Thermal photons in one mode: response of a cold attenuator chain

Question. A line with one propagating mode runs from a source at T₀ = 4 K through two attenuators to a load at T₂ = 20 mK. Two quantities are watched: the mean photon number N of the wave that reaches the load at ν = 5 GHz, and the heat Q that thermal radiation of all frequencies deposits per unit time in the colder attenuator. One condition is changed at a time. Find the sign and size of the response, first by reasoning, then by calculation.

1. Power in one mode

Premises. The line is lossless and carries one mode with one polarization. Its angular frequency ω = 2πν rises monotonically from 0 to ∞ with the wave number q > 0. A matched (reflectionless) termination at temperature T fills the outgoing waves with the Bose occupation at zero chemical potential,

n = 1/(eˣ − 1),  x = hν/kT,  (1)

where h is Planck's constant and k is Boltzmann's. Zero-point energy is left out: it is the same in both directions and cancels from net flows. Spectra are one-sided, ν > 0.

Take a periodic length L. The interval dq holds L dq/(2π) waves running in one direction, each with mean energy hνn. Their energy per length, hνn dq/(2π), moves at the group velocity v_g = dω/dq. Since v_g dq/(2π) = dν, the one-way power is

dP = hνn dν.  (2)

The density of states goes as 1/v_g and the transport speed as v_g, so the group velocity cancels.

Total power. Expand 1/(eˣ − 1) = Σ e^(−mx) over m ≥ 1. Each term gives ∫₀^∞ x e^(−mx) dx = 1/m², and Σ 1/m² = π²/6. Hence

P(T) = ∫₀^∞ hν dν/(e^(hν/kT) − 1) = π²k²T²/(6h).  (3)

Nyquist limit. From (2), dP/dν = kT x/(eˣ − 1) = kT(1 − x/2 + x²/12 − …). For hν ≪ kT the mode carries kT per unit bandwidth. A resistor R matched to the line acts as a noise voltage V in series with R and delivers ⟨V²⟩/(4R). So ⟨V²⟩ = 4RkTΔν in a band Δν within this limit.

Conductance. Two matched terminations at temperatures T and T′ exchange the net power

P(T) − P(T′) = G(T_m)(T − T′),  G(T) = dP/dT = π²k²T/(3h),  (4)

with T_m = (T + T′)/2. Because P is quadratic, (4) holds for any temperature difference. G is the thermal conductance quantum; G/T = 0.946 pW/K².

Dimension. Take ω = v_g q with constant v_g, and g polarizations in d dimensions. The energy density is u = gΩ_d (2π)^(−d) ∫₀^∞ hνn q^(d−1) dq, where Ω_d = 2π^(d/2)/Γ(d/2) is the surface of the unit sphere. The same expansion gives ∫₀^∞ x^d dx/(eˣ − 1) = Γ(d+1)ζ(d+1), with Γ the gamma function and ζ the Riemann zeta function. Thus

u = gΩ_d Γ(d+1)ζ(d+1) (kT)^(d+1)/(hv_g)^d.  (5)

Doubling T multiplies u by 4, 8 and 16 for d = 1, 2 and 3. For d = g = 1 the factor Ω₁ = 2 counts the two directions, and P = v_g u/2 returns (3).

2. The chain

Each attenuator is linear, matched and held at a uniform temperature T. It transmits the power fraction t = 10^(−A/10) in either direction and at every frequency; A is its attenuation in dB. Its own emission does not depend on the input. In equilibrium an input n(T) must leave as n(T), which fixes the emission at (1 − t)n(T):

n_out = t n_in + (1 − t)n(T).  (6)

The model has three assumed parameters. The middle attenuator has A₁ = 20 dB and sits at T₁ = 100 mK. The cold attenuator has A₂ = 20 dB and shares the temperature T₂ of the load. Source and load are matched, and the connecting lines are lossless. All numbers for the chain belong to this model.

Photon number. Write nᵢ for the occupation (1) at Tᵢ. Applying (6) twice,

N = t₁t₂n₀ + t₂(1 − t₁)n₁ + (1 − t₂)n₂.  (7)

Let w₀, w₁, w₂ be the shares of the three terms in N. Each occupation has the logarithmic sensitivity

s = ∂ln n/∂ln T = −∂ln n/∂ln ν = x/(1 − e^(−x)).  (8)

It tends to 1 for x ≪ 1 and to x for x ≫ 1. To first order, ΔN/N = wᵢsᵢ ΔTᵢ/Tᵢ: share times sensitivity times relative change.

Source: x₀ = 0.0600, n₀ = 16.2, s₀ = 1.03, w₀ = 61.9 %.
Middle: x₁ = 2.40, n₁ = 0.0998, s₁ = 2.64, w₁ = 37.8 %.
Cold: x₂ = 12.0, n₂ = 6.16 × 10⁻⁶, s₂ = 12.0, w₂ = 0.233 %.

The sum is N = 0.00261. Inverting (1), this is the occupation of a termination at hν/[k ln(1 + 1/N)] = 40.3 mK, about twice T₂.

Curvature. The slope dn/dT = (k/hν)[(x/2)/sinh(x/2)]² rises with T, so n is convex in T. Also d²n/dx² = n(1 + n)(1 + 2n) > 0, so n is convex in ν. A first-order estimate of ΔN is therefore a lower bound for a change of one temperature or of the frequency.

Heat. Write Pᵢ = P(Tᵢ). The wave returning from the load is in equilibrium with the cold attenuator and leaves no net heat. The forward wave brings t₁P₀ + (1 − t₁)P₁. The attenuator absorbs the fraction 1 − t₂ of it and emits (1 − t₂)P₂ forward:

Q = (1 − t₂)[t₁P₀ + (1 − t₁)P₁ − P₂].  (9)

From (3), P₀ = 7.57 pW, P₁ = 4.73 fW and P₂ = 0.189 fW, so Q = 79.4 fW. Divided by Q, the three terms of (9) are f₀ = 94.4 %, f₁ = 5.84 % and −f₂, with f₂ = 0.236 %.

3. The changes

Each change starts from the chain of section 2. "Calculation" means (7) and (9) evaluated afresh, unless another formula is named.

(a) The source warms by the fraction ε = 0.1, to 4.4 K.

Reasoning. Both N and Q rise. Since x₀ ≪ 1, the source is in the Nyquist limit at ν, and n₀ is nearly linear in T₀. Expect ΔN/N ≈ w₀s₀ε = +6.38 %. The heat collects all frequencies and follows the T² law (3). Expect ΔQ/Q ≈ 2εf₀ = +18.9 %.

Calculation. N changes by +6.38 % and Q by +19.8 %. The excess of the latter over its estimate is the quadratic term ε²f₀. The total power grows faster than the power in a fixed low band because the occupied bandwidth, of order kT₀/h, grows as well.

(b) The middle stage warms by the same fraction, to 110 mK.

Reasoning. Both rise again. The middle stage has a smaller share of N than the source, but x₁ > 1 makes it more sensitive, and w₁s₁ > w₀s₀. Expect a larger effect on N than in (a): w₁s₁ε = +9.99 %. In the heat all stages have the same exponent 2, so the shares decide. Expect a smaller effect on Q than in (a): 2εf₁ = +1.17 %.

Calculation. N changes by +10.4 %, above its estimate as convexity requires. Q changes by +1.23 %. The two stages rank in opposite order for N and for Q.

(c) The temperature of the cold stage and load is halved, or doubled.

Reasoning. For x₂ ≫ 1, n₂ ≈ e^(−x₂). Halving T₂ squares this small number and removes nearly all of the cold term. N falls, but by no more than the share w₂ = 0.233 %. Doubling T₂ takes the square root of n₂, so expect ΔN/N ≈ (√n₂)/N = +95.0 %. The first-order value w₂s₂ = 2.80 % is a lower bound far below this.

Q moves against T₂, since a warmer attenuator emits more. By (4), ΔQ = −(1 − t₂)G(T_m)ΔT₂, with T_m the mean of the old and new temperatures. This gives +0.141 fW on halving and −0.562 fW on doubling.

Calculation. At 10 mK, N changes by −0.233 % and Q by +0.177 %. At 40 mK, N changes by +94.1 % and Q by −0.708 %. The response of N is lopsided: cooling leaves the two warmer terms of (7) in place, while warming creates a term comparable to their sum.

(d) An extra 10 dB is added, at the middle stage or at the cold stage.

Reasoning. The chosen transmission is multiplied by r = 0.1. At the middle stage this scales the source terms of (7) and (9) by r, while the factor 1 − t₁ stays near 1. Expect ΔN/N ≈ −(1 − r)w₀ = −55.7 % and ΔQ/Q ≈ −(1 − r)f₀ = −85.0 %.

At the cold stage it scales both warmer terms of (7). Expect ΔN/N ≈ −(1 − r)(w₀ + w₁) = −89.8 %. The cold attenuator already absorbs all but the fraction t₂ of its input, so Q rises slightly, by about (1 − r)t₂ = 0.90 %.

Calculation. Middle stage: N changes by −55.4 % and Q by −84.9 %. Cold stage: N changes by −89.8 % and Q by +0.909 %.

Further attenuation at the middle stage meets a floor. As t₁ → 0, N tends to t₂n₁ + (1 − t₂)n₂, which is 38.5 % of its starting value. As t₂ → 0, N tends to n₂ instead.

(e) The same 10 dB is moved from the middle stage to the cold stage.

Reasoning. The total transmission τ = t₁t₂ is fixed, so the source term of N stays. Rewrite (7) as

N = τn₀ + (t₂ − τ)n₁ + (1 − t₂)n₂.

At fixed τ, ∂N/∂t₂ = n₁ − n₂ > 0. Lowering t₂ therefore lowers N: emission at T₁ is replaced by emission at T₂. Expect ΔN/N ≈ −(1 − r)w₁ = −34.1 %. But t₁ grows by the factor 1/r, and more source power reaches the cold stage. Expect Q to be multiplied by about f₀/r + f₁ = 9.50.

Calculation. N changes by −34.4 %. Q is multiplied by 9.58, reaching 760 fW. At fixed total attenuation, fewer photons at the load cost more heat in the cold attenuator.

The attenuation added at the middle stage, as in (d), or moved from there to the cold stage runs from 0 to 20 dB in the plot, which shows N and Q relative to their starting values with ν and all temperatures fixed. Adding it lowers Q more than N, which levels off at 38.5 % of its starting value. Moving it lowers N only to about the source share w₀ = 61.9 %, while Q grows nearly in proportion to t₁.

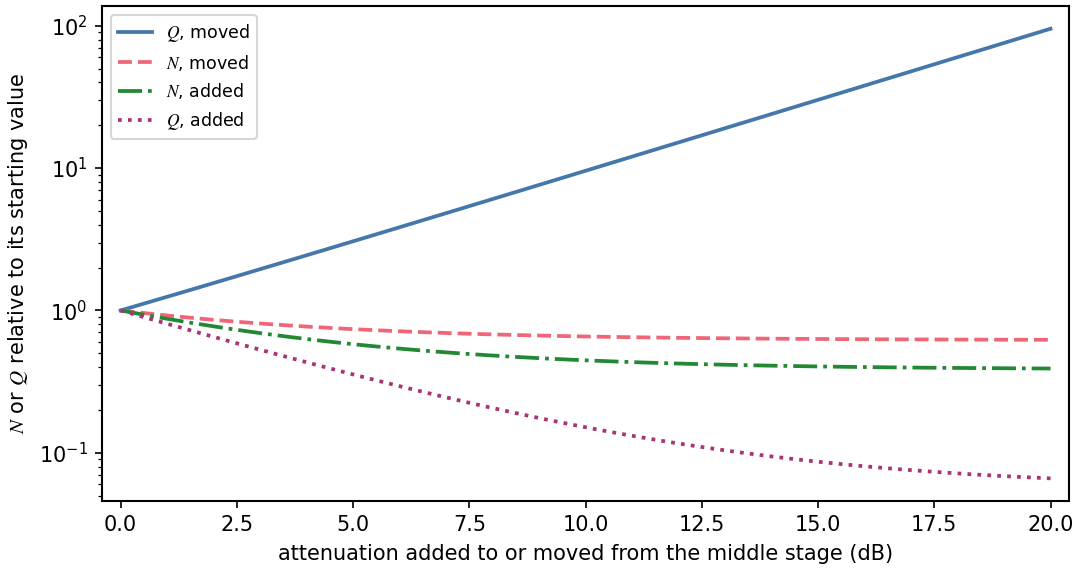

(f) The watched frequency rises by the fraction ε, to 5.5 GHz.

Reasoning. Each occupation depends on the ratio ν/T. Raising ν by the factor 1 + ε acts on N like dividing all three temperatures by that factor, so N falls. By (8), ΔN/N ≈ −(w₀s₀ + w₁s₁ + w₂s₂)ε = −16.6 %. By convexity the true fall is smaller. Q is an integral over all frequencies and does not change.

Calculation. N changes by −14.7 %. The Nyquist form n = kT/(hν), applied to all stages, would give −ε/(1 + ε) = −9.09 %. The fall is steeper than that because s > 1 at every stage.

(g) A low-pass filter is inserted between the attenuators.

The model filter is lossless. It transmits fully below an assumed cutoff ν_c = 10 GHz and reflects fully above it.

Reasoning. Since ν < ν_c, N does not change. Above the cutoff, the cold attenuator and the load receive their own radiation back, stay in equilibrium and gain no heat. So Q falls. For the source hν_c/kT₀ = 0.120, and the whole pass band is near the Nyquist limit: replace P₀ by kT₀ν_c. For the middle stage hν_c/kT₁ = 4.80, and most of its power lies below the cutoff: keep P₁, and likewise P₂. Expect

Q ≈ (1 − t₂)[t₁kT₀ν_c + (1 − t₁)P₁ − P₂] = 9.92 fW.

Calculation. Integrate (2) over the pass band:

Q = (1 − t₂) ∫ hν[t₁n₀ + (1 − t₁)n₁ − n₂] dν, from 0 to ν_c.

The result is 9.62 fW, a change of −87.9 %. The filter removes most of the heat and leaves the photon number at the watched frequency as it was.

(h) The group velocity of the line is halved.

Take a dispersionless line with an assumed v_g = 2 × 10⁸ m/s. All matches, transmissions and temperatures are kept.

Reasoning. The velocity appears in none of (2), (3), (4) and (6), so N, Q and G do not change. The same power travels half as fast, so the energy per length of the wave leaving the source, P₀/v_g, doubles.

Calculation. Integrate hνn dq/(2π) over q at T₀, with ω = v_g q. The energy per length is 3.79 × 10⁻²⁰ J/m before the change and 7.57 × 10⁻²⁰ J/m after it. Multiplied by the respective velocities, these give 7.57 pW and 7.57 pW. Both equal π²k²T₀²/(6h).